\section*{Yield of a many-core chip with spare cores}

\paragraph{At ``at least $M$ of $N$''.}
A chip carries $N$ identical cores, each working with probability $y$, and shared logic working with probability $Y_0$. All these events are independent. The chip is sold when the shared logic and at least $M$ cores work, so with $q=1-y$
\begin{equation}
Y=Y_0S,\qquad S=\sum_{j=M}^{N}\binom{N}{j}y^{j}q^{N-j}.
\label{eq:yield}
\end{equation}
The number of spares is $s=N-M$, and $s\ge 1$ below unless stated otherwise. The numerical case is a graphics chip with $N=$ 84 shader clusters, of which $M=$ 80 are enabled.

\paragraph{At ``yield depends on defect density''.}
Let killing defects follow a Poisson law of density $D$, the same on every chip and independent in disjoint areas. With core area $A$ and shared area $A_0$, $y=e^{-AD}$ and $Y_0=e^{-A_0D}$. Three dimensional quantities, built from length alone, leave two groups beside the integers $N$ and $M$:
\begin{equation}
a=AD,\qquad r=\frac{A_0}{A},\qquad Y=e^{-ra}\,S(a;N,M).
\end{equation}
The model chip has an assumed $A=$ 4 mm$^2$ and an assumed $A_0=$ 20 mm$^2$, hence $r=$ 5.

\paragraph{At ``differentiate the sum''.}
Put $T_j=j\binom{N}{j}y^{j-1}q^{N-j}$. Since $(N-j)\binom{N}{j}=(j+1)\binom{N}{j+1}$, the $j$th term of $S$ has the derivative $T_j-T_{j+1}$. The sum telescopes to $T_M$:
\begin{equation}
\frac{dS}{dy}=M\binom{N}{M}y^{M-1}q^{s},\qquad
S=M\binom{N}{M}\int_0^{y}t^{M-1}(1-t)^s\,dt .
\label{eq:beta}
\end{equation}
Because $dy/da=-y$, the logarithmic sensitivity to defects is
\begin{equation}
-\frac{d\ln Y}{dD}=A_0+A\,h(a),\qquad
h=\frac{M\binom{N}{M}y^{M}q^{s}}{S}.
\label{eq:h}
\end{equation}
Thus $Ah$ is the area by which the cores act on the yield at the given defect density.

\paragraph{At ``spares reduce the sensitive area''.}
Substitute $t=yv$ in \eqref{eq:beta} and divide by the numerator of $h$. With $w=y/q=1/(e^{a}-1)$ and $(1-yv)/q=1+(1-v)w$,
\begin{equation}
\frac1h=\int_0^1 v^{M-1}\bigl[1+(1-v)w\bigr]^s\,dv .
\label{eq:inv}
\end{equation}
As $a$ grows, $w$ falls and so does $1/h$. Hence $h$ rises monotonically from 0 at $a\to0$ to $M$ at $a\to\infty$. Spares remove the cores' first-order sensitivity at low $D$; at high $D$ the chip responds like $M$ cores without spares. For $s=0$, \eqref{eq:inv} gives $h=M$ at every $D$.

\paragraph{At ``few defects''.}
In \eqref{eq:h} use $y^M=1-Ma+\dots$, $q^s=a^s(1-sa/2+\dots)$ and $S=1+O(a^{s+1})$:
\begin{equation}
h=M\binom{N}{M}a^s\left[1-\left(M+\frac s2\right)a+O(a^2)\right].
\label{eq:low}
\end{equation}
Integration, with $M\binom{N}{M}=(s+1)\binom{N}{s+1}$, gives
\begin{equation}
-\ln Y=ra+\binom{N}{s+1}a^{s+1}\left[1-\frac{s+1}{s+2}\left(M+\frac s2\right)a+O(a^2)\right].
\end{equation}
The correction in \eqref{eq:low} equals the leading term in size at $a_-=1/(M+s/2)$. For the model chip this is $D_-=$ 0.305 cm$^{-2}$.

\paragraph{At ``many defects''.}
Expand \eqref{eq:inv} in $w$, using $\int_0^1v^{M-1}(1-v)\,dv=1/[M(M+1)]$:
\begin{equation}
\frac1h=\frac1M\left[1+\frac{s}{M+1}\,w+O(w^2)\right].
\label{eq:high}
\end{equation}
The same limit of \eqref{eq:beta} reads
\begin{equation}
Y=\binom{N}{M}e^{-(M+r)a}\left[1-\frac{sM}{M+1}e^{-a}+O(e^{-2a})\right].
\end{equation}
The spares survive in the prefactor, the number of ways to choose the $M$ working cores. The correction in \eqref{eq:high} reaches one at $q/y=s/(M+1)$, that is at
\begin{equation}
a_+=\ln\left(1+\frac{s}{M+1}\right),
\end{equation}
or $D_+=$ 1.21 cm$^{-2}$ for the model chip.

\paragraph{At ``the shared logic limits the yield''.}
Cores and shared logic have equal sensitivity where $h(a_c)=r$. Since $h$ rises from 0 to $M$, there is one such point for $0<r<M$. For $r\ge M$ there is none, and the shared logic has the greater sensitivity at every finite $D$. At small $r$ and fixed $a$, $Y=S(1-ra+r^2a^2/2-\dots)$; at large $ra$ the factor $e^{-ra}$ suppresses the yield exponentially.

The leading term of \eqref{eq:low} estimates the crossover as
\begin{equation}
a_c\approx\left[\frac{r}{M\binom{N}{M}}\right]^{1/s}.
\end{equation}
For the model chip this gives $D=$ 0.335 cm$^{-2}$, which lies above $D_-$, so the leading term does not suffice there. The root of the full equation is $D_c=$ 0.503 cm$^{-2}$, between $D_-$ and $D_+$.

The yield $Y$ of the model chip is compared with that of its shared logic alone, $Y_0$, and with $Y_0y^N$, the yield if every core had to work, as $D$ varies at fixed $N=$ 84, $M=$ 80, $A=$ 4 mm$^2$ and $A_0=$ 20 mm$^2$. With spares the yield stays close to $Y_0$ up to about $D_c$ and then drops away from it, whereas without them it falls steeply from the lowest densities on.

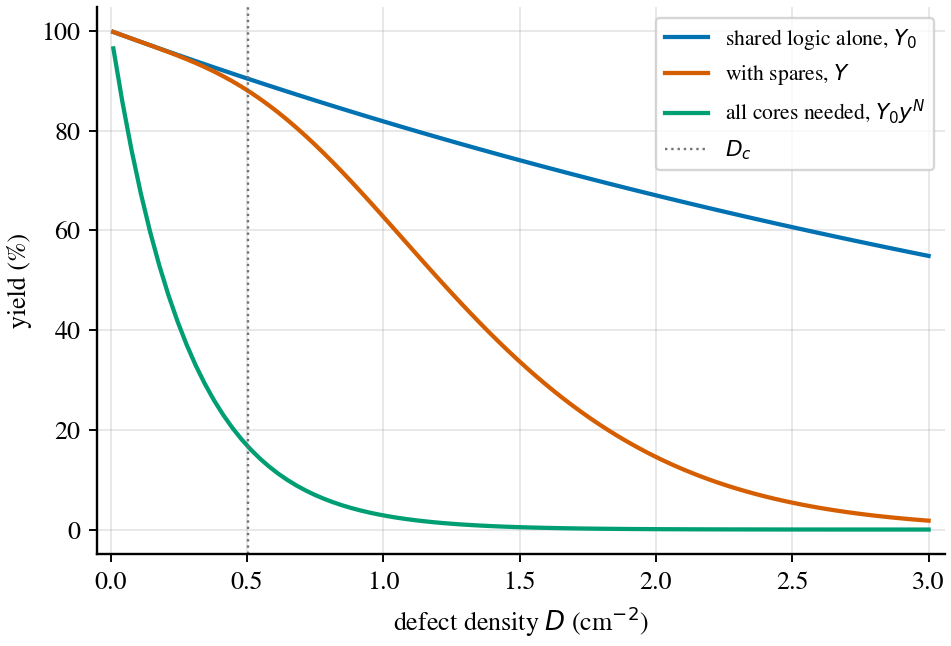

\paragraph{At ``insert numbers''.}
The three densities below are assumed, one below $D_-$, one between $D_c$ and $D_+$, and one above $D_+$. The last column is the yield $Y_0y^N$ if all 84 clusters had to work.

\begin{center}
\begin{tabular}{cccccc}
$D$ (cm$^{-2}$) & $1-S$ (\%) & $h$ & $A_0+Ah$ (mm$^2$) & $Y$ (\%) & $Y_0y^N$ (\%)\\
\hline
0.1 & 0.00241 & 0.0285 & 20.1 & 98.0 & 70.0\\
0.6 & 4.98 & 7.53 & 50.1 & 84.3 & 11.8\\
2 & 78.3 & 41.2 & 185 & 14.6 & 0.0809
\end{tabular}
\end{center}

\paragraph{At ``for large $N$ use Poisson''.}
Hold $s$ and $\lambda=Nq$ fixed while $N\to\infty$, and let $p_k=e^{-\lambda}\lambda^k/k!$. Expanding the logarithm of the binomial probability of $k$ failed cores gives
\begin{equation}
\binom Nk q^k y^{N-k}=p_k\left[1+\frac{k-(k-\lambda)^2}{2N}+O(N^{-2})\right].
\end{equation}
From $kp_k=\lambda p_{k-1}$, the correction is $-\lambda^2(p_k-2p_{k-1}+p_{k-2})/(2N)$, with $p_k=0$ for $k<0$. It telescopes on summation:
\begin{equation}
S=\sum_{k=0}^{s}p_k+\frac{\lambda(s-\lambda)p_s}{2N}+O(N^{-2}).
\label{eq:pois}
\end{equation}
The first correction changes sign at $\lambda=s$. At $D=$ 0.6 cm$^{-2}$, $1-S$ is 5.19\,\% from the Poisson sum, 4.98\,\% with the correction and 4.98\,\% from \eqref{eq:yield}.

If instead the spare fraction $f=s/N$ is fixed, Chebyshev's inequality bounds $1-S$ for $q<f$, and $S$ for $q>f$, by $qy/[N(f-q)^2]$. The transition then sharpens into a step at $q=f$ as $N\to\infty$.

\paragraph{At ``add another spare''.}
Keep $M$ and $y$ fixed. One more core rescues a chip when exactly $M-1$ of the first $N$ work and the new one works too:
\begin{equation}
\Delta S=\binom{N}{M-1}y^{M}q^{s+1}.
\label{eq:gain}
\end{equation}
Starting from $s=0$, where $S=y^M$, the first spare gives $S=y^M(1+Mq)$. For many spares the largest failure term has $M-1$ working cores, and the ratio to the next one supplies the correction:
\begin{equation}
1-S=\binom{N}{M-1}y^{M-1}q^{s+1}\left[1+\rho+\dots\right],\qquad
\rho=\frac{(M-1)q}{(s+2)y}.
\end{equation}
Later ratios are smaller still, and $\rho\to0$ as $s\to\infty$. The crossover $\rho=1$ lies at $s=(M-1)q/y-2$. At $D=$ 2 cm$^{-2}$ this is 4.58, above the 4 spares present.

\paragraph{At ``spares cost area''.}
Take the chip area as $A_0+NA$ and leave $A_0$ unchanged. Another core lowers the silicon area per good chip when $S$ grows by a larger factor than the area:
\begin{equation}
\frac{\Delta S}{S}>\frac{1}{N+r}.
\end{equation}
The right side is 1.12\,\% for the model chip. The left side is 0.00227\,\% at $D=$ 0.1 cm$^{-2}$, where a fifth spare wastes area, and 3.57\,\% at $D=$ 0.6 cm$^{-2}$, where it saves area.